# Typical medium theory of the Anderson and Mott-Anderson transitions

## Model and premises

Consider the Anderson-Hubbard model on a Bethe lattice of coordination number $z$,

$$H=-\frac{t}{\sqrt z}\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+\sum_i(\epsilon_i-\mu)\,n_i+U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right),$$

with $U\ge0$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The site energies $\epsilon_i$ are independent and uniformly distributed in a box of full width $W$. We write $a=W/2$, so that $|\epsilon_i|\le a$, and $\langle\cdots\rangle$ denotes the average over this box. In this convention $\mu=0$ is half filling.

We work at zero temperature in the paramagnetic state, with $\hbar=1$. Frequencies are measured from the chemical potential, Green functions are retarded, and densities of states are per site and per spin.

**Premise 1: local self-energy.** Each site is an Anderson impurity with its own self-energy $\Sigma_i$, coupled to a bath $\Delta$ that is common to all sites:

$$G_i(\omega)=\frac{1}{\omega+\mu-\epsilon_i-\Sigma_i(\omega)-\Delta(\omega)},\qquad \rho_i(\omega)=-\frac1\pi\,\mathrm{Im}\,G_i(\omega).\tag{1}$$

Removing a site from the Bethe lattice disconnects its $z$ neighbours. Its bath is therefore $t^2/z$ times the sum of their Green functions, which becomes $\Delta=t^2\langle G_i\rangle$ for $z\to\infty$. For $W=U=\mu=0$ this gives $G=1/(\omega-t^2G)$. The solution is the semicircle $\rho=\sqrt{4t^2-\omega^2}/(2\pi t^2)$, with half-bandwidth $D=2t$.

**Premise 2: typical bath.** Typical medium theory (TMT) is defined by keeping this form of the bath and replacing the arithmetic mean of $\rho_i$ by the geometric mean:

$$\rho_{\rm typ}(\omega)=\exp\langle\ln\rho_i(\omega)\rangle,\qquad \Delta(\omega)=t^2\int d\omega'\,\frac{\rho_{\rm typ}(\omega')}{\omega-\omega'+i0}.\tag{2}$$

Writing $\Delta=\Delta'-i\Gamma$, the imaginary part of (2) is

$$\Gamma(\omega)=\pi t^2\rho_{\rm typ}(\omega).\tag{3}$$

Since $\Gamma$ is the level width for escape from a site into the bath, we call the states at $\omega$ extended if $\rho_{\rm typ}(\omega)>0$ and localised if it vanishes.

## Step 1: self-consistency at $U=0$

For $U=0$ the self-energy vanishes and $\mu$ merely shifts the frequency. In Steps 1 to 4 we therefore set $\mu=0$, so that $\omega=0$ is the band centre. With $x=\omega-\Delta'(\omega)$, equation (1) gives

$$\rho_i=\frac1\pi\,\frac{\Gamma}{(x-\epsilon_i)^2+\Gamma^2}.$$

The factor $\Gamma/\pi$ is the same on every site and comes out of the geometric mean. Equation (3) becomes

$$\Gamma=\Gamma\,e^{-L(x,\Gamma)},\qquad L(x,\Gamma)=\left\langle\ln\frac{(x-\epsilon)^2+\Gamma^2}{t^2}\right\rangle.\tag{4}$$

A logarithmic singularity is integrable, so $L(x,0)$ is finite and $\Gamma=0$ solves (4) for every $W>0$. A solution with $\Gamma>0$ requires $L=0$.

The function $L$ increases strictly and without bound with $\Gamma$, because its integrand does. Its dependence on $x$ follows by taking $x-\epsilon$ as the integration variable and differentiating the limits:

$$\frac{\partial L}{\partial x}=\frac1W\ln\frac{(x+a)^2+\Gamma^2}{(x-a)^2+\Gamma^2}.$$

This derivative has the sign of $x$, so $L$ is smallest at $x=0$. Together the two properties give

$$L(x,\Gamma)>L(0,0)\quad\text{for all }x\text{ and all }\Gamma>0.\tag{5}$$

## Step 2: the critical disorder

The box is even in $\epsilon$, so equations (1) and (2) map an even $\rho_{\rm typ}(\omega)$ onto an even one. We take the even solution, for which $\Delta'(0)=0$ and hence $x=0$ at the band centre.

Linearising (4) there, one pass through the self-consistency loop multiplies a small $\Gamma$ by

$$\lambda=e^{-L(0,0)}=t^2\exp\left(-\langle\ln\epsilon^2\rangle\right).$$

The localised solution is unstable for $\lambda>1$ and stable for $\lambda<1$. The transition lies at

$$t^2\exp\left(-\langle\ln\epsilon^2\rangle\right)=1.\tag{6}$$

For the box,

$$\langle\ln\epsilon^2\rangle=\frac1a\int_0^a\ln\epsilon^2\,d\epsilon=2\ln a-2,$$

so that $\lambda=(et/a)^2=(eD/W)^2$, where $e$ is Euler's number. The critical disorder is

$$\boxed{W_c=2et=eD.}\tag{7}$$

For $W<W_c$ we have $L(0,0)<0$, and the monotonic growth of $L$ gives a single positive root $\Gamma$ at the band centre. For $W\ge W_c$ we have $L(0,0)\ge0$, and (5) excludes a positive root at any frequency. The whole band is then localised, so the noninteracting system is insulating at every filling.

## Step 3: the order parameter

Integration by parts gives

$$\int_0^a\ln(\epsilon^2+\Gamma^2)\,d\epsilon=a\ln(a^2+\Gamma^2)-2a+2\Gamma\arctan\frac a\Gamma.$$

Introduce $\gamma=\Gamma/a$ and use $\ln(a^2/t^2)-2=2\ln(W/W_c)$. Then

$$L(0,\Gamma)=2\ln\frac{W}{W_c}+\ln(1+\gamma^2)+2\gamma\arctan\frac1\gamma.$$

Setting $L=0$ yields the extended solution in parametric form:

$$\frac{W}{W_c}=\frac{\exp[-\gamma\arctan(1/\gamma)]}{\sqrt{1+\gamma^2}},\qquad \rho_{\rm typ}(0)=\frac{\gamma W}{2\pi t^2}.\tag{8}$$

For $\gamma\to\infty$, equation (8) gives $\gamma W\to W_c/e=2t$. Hence $\rho_{\rm typ}(0)\to1/(\pi t)$, the central value of the clean semicircle.

For small $\gamma$, the expansion $\arctan(1/\gamma)=\pi/2-\gamma+\dots$ gives $W/W_c=1-\pi\gamma/2+O(\gamma^2)$. To first order, $\Gamma=\gamma W_c/2=(W_c-W)/\pi$, and (3) gives

$$\boxed{\rho_{\rm typ}(0)=\frac{4\,(W_c-W)}{\pi^2D^2}+O\!\left((W_c-W)^2\right).}\tag{9}$$

The order parameter vanishes linearly as $W$ approaches $W_c$ from below.

## Step 4: arithmetic averaging gives no transition

Feeding the bath with $\rho_{\rm av}=\langle\rho_i\rangle$ instead of $\rho_{\rm typ}$ defines the coherent potential approximation (CPA). At the band centre its self-consistency condition is

$$\Gamma=t^2\left\langle\frac{\Gamma}{\epsilon^2+\Gamma^2}\right\rangle=\frac{t^2}{a}\arctan\frac a\Gamma,\qquad \rho_{\rm av}(0)=\frac{\Gamma}{\pi t^2}.\tag{10}$$

As $\Gamma$ increases from zero, the left side rises from zero while the right side falls from $\pi t^2/W$. There is thus one positive root for every finite $W$, and the CPA has no transition. The root obeys $\Gamma<\pi t^2/W$, so at large $W$ the arctangent tends to $\pi/2$ and $W\rho_{\rm av}(0)\to1$.

The two means weigh the resonant sites, those with $|\epsilon_i|<\Gamma$, differently. These sites make up a fraction $2\Gamma/W$ and have $\rho_i$ of order $1/\Gamma$. As $\Gamma\to0$ their contribution to $\langle\rho_i\rangle$ stays finite, whereas their contribution to $\langle\ln\rho_i\rangle$ vanishes as $\Gamma\ln\Gamma$.

## Step 5: local moments in the $\Delta=0$ solution

Now let $U>0$, restore $\mu$, and consider the state with $\Delta=0$ at all frequencies. Each site is then an isolated atom. With $\xi=\epsilon-\mu$, its energies for zero, one and two electrons are

$$E_0=\frac U4,\qquad E_1=\xi-\frac U4,\qquad E_2=2\xi+\frac U4.$$

The lowest of these fixes the occupation. The poles of $G_i$ lie at the addition and removal energies $E_1-E_0$ and $E_2-E_1$:

| Range | Ground state | Poles of $G_i$ | Weight per spin |
|---|---|---|---|
| $\xi>U/2$ | empty | $\xi-U/2$ | $1$ |
| $-U/2<\xi<U/2$ | one electron, spin $1/2$ | $\xi\pm U/2$ | $1/2$ each |
| $\xi<-U/2$ | doubly occupied | $\xi+U/2$ | $1$ |

To check self-consistency, give each pole a width $\eta$. At fixed $\omega$, the ratio $\rho_i/\eta$ tends to a function of $\epsilon_i$ whose logarithm is integrable. Therefore $\rho_{\rm typ}\propto\eta\to0$, and $\Delta=0$ solves (2) for every $U$ and every $W>0$, as $\Gamma=0$ solves (4). The results of this step are properties of this solution. They describe the system under the further premise that the solution is stable, which is not examined here for $U>0$.

Let $p_0$, $p_1$ and $p_2$ be the fractions of empty, singly and doubly occupied sites. If both thresholds $\epsilon=\mu\pm U/2$ lie inside the box, then $p_1=U/W$ and $p_2=(\mu-U/2+W/2)/W$. The filling is $n=p_1+2p_2=1+2\mu/W$. Writing $n=1-K$ with $0\le K<1$ gives $\mu=-KW/2$ and

$$\boxed{p_1=\frac UW,\qquad p_0=\frac{1+K-U/W}{2},\qquad p_2=\frac{1-K-U/W}{2}.}\tag{11}$$

The thresholds lie inside the box when $U<(1-K)W$. At half filling this condition separates two forms of the $\Delta=0$ solution.

- **Mott-Anderson form, $U<W$.** A fraction $U/W$ of the sites carry local moments, and the rest are empty or doubly occupied. On either side of $\omega=0$, one threshold supplies poles of weight $1$ and the other supplies poles of weight $1/2$, each with density $1/W$. Hence $\langle\rho_i(0)\rangle=3/(2W)$, and the spectrum is gapless although $\rho_{\rm typ}=0$. The same count holds for $K>0$ within the range of (11).
- **Mott form, $U>W$.** Every site carries a moment. All poles satisfy $|\omega|\ge(U-W)/2$, so the spectrum of this solution has a gap $U-W$.

## Step 6: approach from the interacting metal

Take the even solution at half filling with $\Gamma=\Gamma(0)>0$, and assume that each impurity is a Fermi liquid, $\mathrm{Im}\,\Sigma_i(0)=0$. Equation (1) then reads $G_i(0)=1/(-v_i+i\Gamma)$, with the renormalised site energy $v_i=\epsilon_i+\Sigma_i(0)$. The algebra of Step 1 gives

$$\left\langle\ln\frac{v_i^2+\Gamma^2}{t^2}\right\rangle=0.\tag{12}$$

We add the premise that the sites which carry moments in the $\Delta=0$ solution, a fraction $p_1>0$, are Kondo screened in the metal. By this we mean that their resonances stay at the Fermi level, $|v_i|\le c\,\Gamma$. The other sites are taken to obey $|v_i|\le v_m$, with $c$ and $v_m$ independent of $\Gamma$. Inserting these bounds in (12) gives

$$0\le p_1\ln\frac{(1+c^2)\Gamma^2}{t^2}+(1-p_1)\ln\frac{v_m^2+\Gamma^2}{t^2}.$$

The right side tends to $-\infty$ as $\Gamma\to0$, so $\Gamma$ is bounded away from zero. Under these premises, a transition from the metal to the insulator is a jump in $\rho_{\rm typ}(0)$, in contrast to the linear law (9) at $U=0$.

## Numerical illustration: a model of compensated Si:P,B

Let the sites represent phosphorus donors of density $N_D$ = 2 × 10¹⁸ cm⁻³. Boron acceptors of density $N_A$ = 4 × 10¹⁷ cm⁻³ are taken to remove one electron each from the donor band, so $K=N_A/N_D$ = 0.20. We assume a half-bandwidth $D$ = 10 meV and compare two assumed disorder widths, 25 meV and 40 meV. The results below belong to this model.

At $U=0$, equation (7) gives $W_c$ = 27.2 meV, which lies between the two widths. The band-centre densities of states from Steps 2 to 4 are:

| $W$ (meV) | TMT, $\rho_{\rm typ}(0)$ (eV⁻¹) | CPA, $\rho_{\rm av}(0)$ (eV⁻¹) |
|---|---|---|
| 25 | 8.63 | 34.6 |
| 40 | 0 | 23.5 |

For the smaller width, the linear law (9) gives 8.85 eV⁻¹. For the larger width, TMT at $U=0$ localises the whole band, including the states at the Fermi level of the compensated system.

The typical density of states falls to zero at $W_c$ = 27.2 meV, following the linear law (9) close to the transition, while the CPA average decreases smoothly and stays finite. The curves show the band-centre solutions (8) and (10) against $W$ for $U=0$ and $D$ = 10 meV. At weak disorder both tend to the clean value $1/(\pi t)$ = 63.7 eV⁻¹.

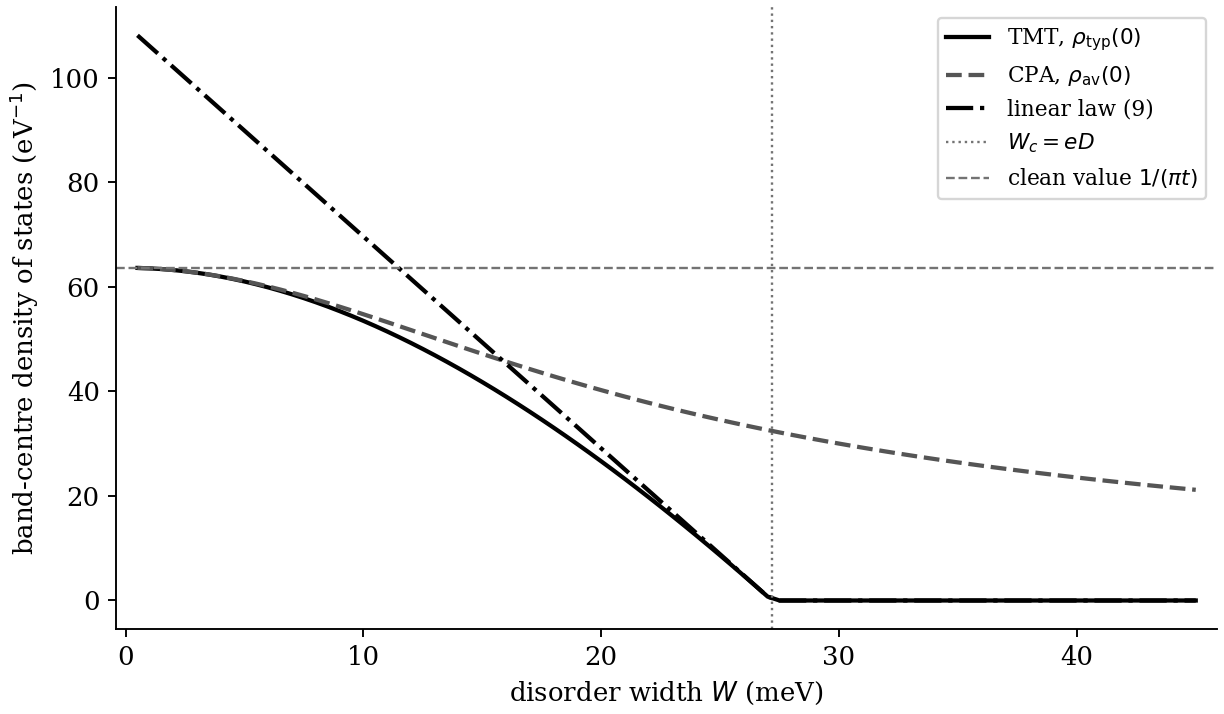

For the interaction we take $U=q_e^2/(4\pi\varepsilon_0\varepsilon_r\ell)$, where $q_e$ is the elementary charge and $\ell$ = 10 nm is an assumed effective distance between two electrons on one donor. The static dielectric constant of silicon is $\varepsilon_r$ = 11.7 (compiled room-temperature value, Ioffe Institute), which we use unchanged at zero temperature. This gives $U$ = 12.3 meV.

At $W$ = 40 meV this interaction is below $(1-K)W$ = 32 meV, so (11) applies to the formal solution $\Delta=0$, which is not shown to be the stable state at these parameters. In this solution a fraction 0.446 of the donors are empty, 0.246 are doubly occupied, and 0.308 carry a local moment. The solution has a moment density $p_1N_D$ = 6.15 × 10¹⁷ cm⁻³ and a gapless averaged spectrum with $\langle\rho_i(0)\rangle$ = 37.5 eV⁻¹, while its typical density of states is zero.